# Locating a gate breakdown from the source and drain currents

I want the distance $x_0$ between the source end of the channel and a breakdown spot in the gate insulator. Source and drain are held at the same potential, and I read the current at each. The answer is a current divider, but a spot is small compared with the channel width, so I first have to show that a one-dimensional divider applies.

## Premises and conventions

The channel is a flat sheet with $0\le x\le L$ from source to drain and $0\le y\le W$ across the width. I assume the following.

1. The sheet conductance $\sigma$ is the same everywhere in the channel and independent of the local potential. The channel resistance is then $R_c=L/(\sigma W)$.
2. The whole gate current $I$ enters the channel through one spot at $(x_0,y_0)$. No current leaves through the side edges or the body, and the state is steady.
3. The access regions are ohmic, with total resistances $R_s$ and $R_d$. Each is uniform across the width and carries current along $x$.
4. The source and drain terminals are at the same potential, which I take as zero.

I count $I$ positive when it enters at the gate, and $I_s$ and $I_d$ positive when they leave at the source and drain. If all terminal currents are counted inward instead, $I_s$ and $I_d$ both change sign and their ratio stays the same.

I write

$$
\xi=\frac{x_0}{L},\qquad r=\frac{I_d}{I_s+I_d},\qquad R_T=R_s+R_c+R_d .
$$

## From a point spot to one dimension

The current per unit width in the sheet is $\mathbf K=-\sigma\nabla V$. Charge conservation with a point injection reads $\nabla\cdot\mathbf K=I\,\delta(x-x_0)\,\delta(y-y_0)$, so

$$
\sigma\left(\frac{\partial^2V}{\partial x^2}+\frac{\partial^2V}{\partial y^2}\right)=-I\,\delta(x-x_0)\,\delta(y-y_0).
$$

I define the width-averaged potential

$$
v(x)=\frac1W\int_0^W V(x,y)\,dy
$$

and integrate the equation over $y$. The second term gives $\sigma\,[\partial V/\partial y]_0^W$, which is zero because no current crosses the side edges. What remains is

$$
\sigma W\,\frac{d^2v}{dx^2}=-I\,\delta(x-x_0).
$$

The coordinate $y_0$ has dropped out. The position of the spot across the width therefore does not affect the total currents at the two ends.

The access regions need the same averaging. A strip of source access region of width $dy$ has resistance $R_sW/dy$, so it carries the current $V(0,y)\,dy/(R_sW)$ to the terminal. Summing over the strips gives

$$
I_s=\frac{1}{R_sW}\int_0^W V(0,y)\,dy=\frac{v(0)}{R_s},
$$

and hence $v(0)=I_sR_s$. The same argument at the drain gives $v(L)=I_dR_d$. Both relations also cover zero access resistance, where the channel end is at the terminal potential.

## The current divider

The total channel current in the $+x$ direction is $i(x)=-\sigma W\,dv/dx$. The averaged equation makes it constant on each side of the spot, with a jump of $I$ at $x_0$:

$$
i(x)=\begin{cases}-I_s, & x<x_0,\\ +I_d, & x>x_0,\end{cases}
\qquad I_s+I_d=I .
$$

Since $1/(\sigma W)=R_c/L$, integrating from each end towards the spot gives

$$
v(x)=I_sR_s+I_sR_c\frac{x}{L}\quad(x\le x_0),
$$

$$
v(x)=I_dR_d+I_dR_c\frac{L-x}{L}\quad(x\ge x_0).
$$

The slope of $v$ has a finite jump at $x_0$, so $v$ itself is continuous there. Equating the two expressions at $x_0$,

$$
I_s\,(R_s+R_c\xi)=I_d\,\bigl[R_d+R_c(1-\xi)\bigr].
$$

I add $I_d(R_s+R_c\xi)$ to both sides. On the right the terms in $\xi$ cancel:

$$
(I_s+I_d)(R_s+R_c\xi)=I_d\,(R_s+R_d+R_c).
$$

Division by $(I_s+I_d)R_T$ gives the result:

$$
\boxed{\;\frac{I_d}{I_s+I_d}=\frac{R_s+R_c\,x_0/L}{R_s+R_d+R_c}\;}
$$

The drain fraction has the *source-side* resistance in its numerator. This is the correct sense for a divider: moving the spot towards the drain raises the resistance to the source and sends more current to the drain.

When $R_s$ and $R_d$ both go to zero at fixed $R_c$, the right-hand side becomes $x_0/L$.

## Solving for the position

Solving the boxed relation for $\xi$ gives

$$
\frac{x_0}{L}=\frac{rR_T-R_s}{R_c}.
$$

A spot inside the channel has $0\le\xi\le1$, which requires

$$
\frac{R_s}{R_T}\le r\le\frac{R_s+R_c}{R_T}.
$$

A reading outside this interval contradicts at least one premise or one of the resistance values.

If I took $r$ itself as the relative position, I would make the error

$$
r-\xi=\frac{R_s-(R_s+R_d)\,\xi}{R_T}.
$$

For nonzero access resistance it vanishes at $\xi=R_s/(R_s+R_d)$. For a spot closer to the source than that, the error is positive, and the uncorrected estimate puts the spot too far from the source.

To see which input matters most, I differentiate $\xi=(rR_T-R_s)/R_c$ with respect to each quantity. To first order,

$$
\delta\xi=\frac{R_T}{R_c}\,\delta r-\frac{1-r}{R_c}\,\delta R_s+\frac{r}{R_c}\,\delta R_d+\frac{r-\xi}{R_c}\,\delta R_c .
$$

For $r<1/2$ the coefficient of $\delta R_s$ is larger in magnitude than that of $\delta R_d$. With most of the current leaving at the source, I therefore need $R_s$ more accurately than $R_d$.

## More than one spot

The equations are linear in the injected current. For spots at $x_k$ carrying currents $I_k>0$, the drain current is the sum of the separate contributions:

$$
I_d=\sum_k I_k\,\frac{R_s+R_c\,x_k/L}{R_T}.
$$

Putting this into the position formula gives

$$
x_0=\frac{\sum_k I_kx_k}{\sum_k I_k}.
$$

With several spots, the formula thus returns their current-weighted mean position. The two terminal currents alone cannot distinguish this case from a single spot at the mean, so premise 2 has to be supplied separately.

## Illustration: InGaAs channel, spot near the source

I take a model n-channel InGaAs transistor with a positive gate bias and source and drain grounded. The channel length is $L=$ 1000 nm. The assumed resistances are $R_s=$ 20 Ω, $R_d=$ 30 Ω and $R_c=$ 150 Ω. The made-up readings after breakdown are $I_s=$ 0.0815 mA and $I_d=$ 0.0185 mA.

The drain fraction and the total resistance are

$$
r=\frac{I_d}{I_s+I_d}=0.185,\qquad R_T=200\ \Omega .
$$

The interval allowed for a spot inside the channel runs from 0.100 to 0.850, and the reading lies within it. The position is

$$
\frac{x_0}{L}=\frac{rR_T-R_s}{R_c}=0.113,\qquad x_0=113\ \text{nm}.
$$

The spot is in the quarter of the channel next to the source. Without the access correction I would have obtained $rL=$ 185 nm, which is too far from the source, as the sign of the error formula requires.

Compared with the uncorrected relation $r=x_0/L$, the full divider gives a larger drain fraction for a spot near the source and a smaller one for a spot near the drain. Both are plotted against the spot position, with $L=$ 1000 nm, $R_s=$ 20 Ω, $R_d=$ 30 Ω and $R_c=$ 150 Ω held fixed, and they cross at 400 nm. The horizontal line at the reading meets the full divider at 113 nm and the uncorrected relation at 185 nm.

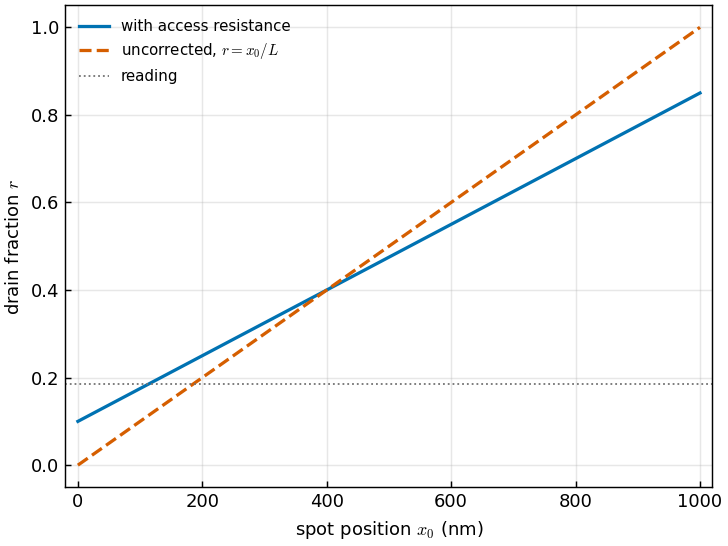

As a check, I compute the width-averaged potential at $x_0$ from both ends. The source side gives 3.015 mV and the drain side gives 3.015 mV, so the continuity condition is met.

For an assumed resistance error of 1 Ω, the first-order shift of $x_0$ has magnitude 5.43 nm if the error is in $R_s$ and 1.23 nm if it is in $R_d$. For this model transistor, the breakdown lies 113 nm from the source end of the channel.